**Conductivity and mobility of massless Dirac carriers**

Work through this guide with paper at hand. At each "Predict" line, stop and write down your answer before reading on.

**1. Premises and conventions**

The carriers are electrons of charge −e, with e > 0, in a uniform two-dimensional sheet. Energy is measured from the Dirac point, and the Fermi energy E_F is positive. The premises are these.

(a) The conduction cone has E = ħvk, where k is the length of the wavevector measured from the cone's centre and v is the Fermi velocity. There are g = 4 identical copies of the cone, from two spins and two valleys.

(b) The electrons obey the semiclassical Boltzmann equation. Coherence between the valence and conduction cones is left out.

(c) Scattering is elastic. An electron is turned through an angle between θ and θ + dθ at the rate W(θ)dθ, summed over final spins and valleys. W may depend on energy, is even in θ, and is the same for every copy. Each process and its reverse have equal rates.

(d) A steady, uniform electric field F points along x and is weak enough for terms linear in F to suffice.

(e) The gas is degenerate: the limit T → 0 is taken.

Let φ be the angle between k and the x axis. The group velocity is (1/ħ)∇E, which has length v and points along k. Its x component is v cos φ.

**2. What the field does**

The force −eF changes the wavevector at the rate dk_x/dt = −eF/ħ. In the steady state the Boltzmann equation therefore reads

−(eF/ħ) ∂f/∂k_x = C[f],   (1)

where f is the occupation of a state and C is its rate of change through collisions.

Write f = f₀ + f₁, with f₀ the Fermi function and f₁ linear in F. The left side already contains F, so f₀ can replace f there. By the chain rule,

∂f₀/∂k_x = ħv cos φ · ∂f₀/∂E.

The left side of (1) becomes −eFv cos φ · ∂f₀/∂E.

**Predict:** which angular dependence should f₁ have?

The drive varies as cos φ, and the scattering rates single out no direction. So try f₁ = A(E) cos φ.

**3. What collisions do**

For a pair of states with occupations f and f′, the net flow into the first is proportional to

f′(1 − f) − f(1 − f′) = f′ − f.

The Pauli factors cancel. Since f₀ depends on energy alone and the scattering is elastic, f₀ cancels too. This leaves

C[f] = ∫ W(θ) [f₁(φ + θ) − f₁(φ)] dθ, with θ from −π to π.

Insert the trial form and expand cos(φ + θ) = cos φ cos θ − sin φ sin θ. The second term is odd in θ and integrates to zero against the even W. Hence

C[f] = −f₁/τ, with 1/τ = ∫ W(θ)(1 − cos θ) dθ.   (2)

The trial form works, and τ is the transport relaxation time. Any other angular harmonic that might be added to f₁ is orthogonal to cos φ and carries no current along x.

**Predict:** suppose W(θ) = w(1 + cos θ), which forbids reversal of direction. Is τ equal to the mean time between collisions?

The total collision rate is ∫ W dθ = 2πw. Equation (2) instead gives 1/τ = w ∫ sin²θ dθ = πw. For this W, τ is twice the mean time between collisions, because small deflections count little.

**4. The changed distribution**

Equating the two sides of (1) gives −eFv cos φ · ∂f₀/∂E = −f₁/τ, so

f₁ = eFvτ cos φ · ∂f₀/∂E.   (3)

**Predict:** are there now more or fewer electrons moving along +x?

Fewer. The derivative ∂f₀/∂E is negative, so f₁ < 0 where cos φ > 0. Negative charges drift against the field, and their current flows along it.

**5. From distribution to conductivity**

Each copy of the cone has d²k/(2π)² states per unit area. The equilibrium part f₀ carries no current, so

j = −eg ∫ v cos φ · f₁ · k dk dφ/(4π²).

Insert (3). The angular integral of cos²φ over a full turn is π, which leaves

j = F · (g e²v²/4π) ∫ kτ (−∂f₀/∂E) dk.

Change variable with k = E/(ħv) and dk = dE/(ħv):

σ = j/F = (g e²/4πħ²) ∫ Eτ(E) (−∂f₀/∂E) dE.   (4)

**Predict:** what remains of this integral as T → 0?

The factor −∂f₀/∂E becomes the delta function δ(E − E_F). The integral reduces to E_Fτ, with τ taken at E_F. The full valence cone adds nothing, since ∂f₀/∂E vanishes there. With g = 4 and h = 2πħ,

**σ = e²E_Fτ/(πħ²) = (e²/h)(2E_Fτ/ħ).**   (5)

With the mean free path ℓ = vτ and E_F = ħvk_F, the same result reads σ = (e²/h) · 2k_Fℓ.

**6. A second route to the same current**

Since ∂f₀/∂k_x = ħv cos φ · ∂f₀/∂E, equation (3) can be written as f₁ = (eFτ/ħ) ∂f₀/∂k_x. To first order in F, this shifts the whole Fermi disc by −eFτ/ħ along k_x.

**Predict:** how far does the edge of the disc move outwards at angle φ?

It moves by −(eFτ/ħ) cos φ. The edge element has length k_F dφ, and each added electron carries the current −ev cos φ. Summing round the edge,

j = (g/4π²) · k_F · (e²Fvτ/ħ) ∫ cos²φ dφ = g e²vk_Fτ F/(4πħ).

With E_F = ħvk_F and g = 4, this is (5) again.

**7. From conductivity to mobility**

Let n be the electron density in the conduction cones. At T → 0 the states are filled up to k_F, so

n = g · πk_F²/(4π²) = k_F²/π, and k_F = √(πn).   (6)

Define the mobility by σ = neμ. Dividing (5) by ne and using E_F = ħvk_F and πn = k_F²,

μ = e · ħvk_F · τ/(πħ²n) = evτ/(ħk_F).

Therefore

**μ = evτ/(ħ√(πn)).**   (7)

This has the Drude form μ = eτ/m*, with

**m* = ħk_F/v = E_F/v².**   (8)

**Predict:** why can m* not be found from the radial curvature of the band?

Along a radius E is linear in k, so d²E/dk² = 0 and ħ²/(d²E/dk²) has no finite value. The mass in (8) is instead the ratio of the momentum ħk_F to the speed v. It grows as √n.

**Predict:** the density is raised fourfold while τ and v stay fixed. What happens to μ and σ?

By (6), k_F doubles. By (7), μ halves, and by (5), σ doubles. Conversely, a mobility that stays constant as n changes requires τ ∝ √n.

The conductivity curve rises with density while the mobility curve falls. Both quantities are plotted relative to their values at a reference density n_r, with τ and v held fixed. At the marked fourfold density the curves stand at 2 and 1/2.

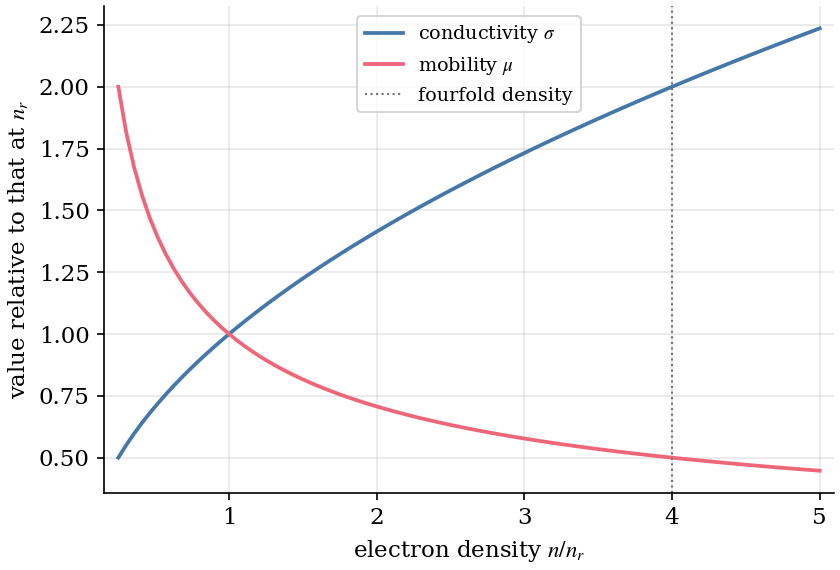

**8. Illustration: CVD graphene transferred onto Al₂O₃**

Model the transferred sheet as a uniform Dirac gas with electron density n = 2 × 10¹² cm⁻² at T = 10 K. Take an assumed Fermi velocity v = 10⁶ m/s and an assumed transport time τ = 5 × 10⁻¹⁴ s. In this model, scattering caused by the Al₂O₃ is contained in τ.

First find the Fermi surface. From (6), k_F = 0.251 nm⁻¹, and so E_F = ħvk_F = 165 meV. The ratio k_BT/E_F is 0.00522. It is below one hundredth, and the degenerate formulas are applied.

**Predict:** which of the remaining quantities can be found without τ?

The mass can. Equation (8) gives m* = 0.0290 electron masses. The transport quantities then follow:

- Mobility from (7): μ = 3030 cm²/(V s)
- Mean free path: ℓ = vτ = 50 nm
- Conductivity from (5): σ = 25.1 e²/h = 9.71 × 10⁻⁴ S
- Sheet resistance: 1/σ = 1030 Ω per square

The product neμ gives the same conductivity, 9.71 × 10⁻⁴ S. These transport values belong to the model with the assumed v and τ. For the stated density and temperature, the model sheet has a mobility of **3030 cm²/(V s)**.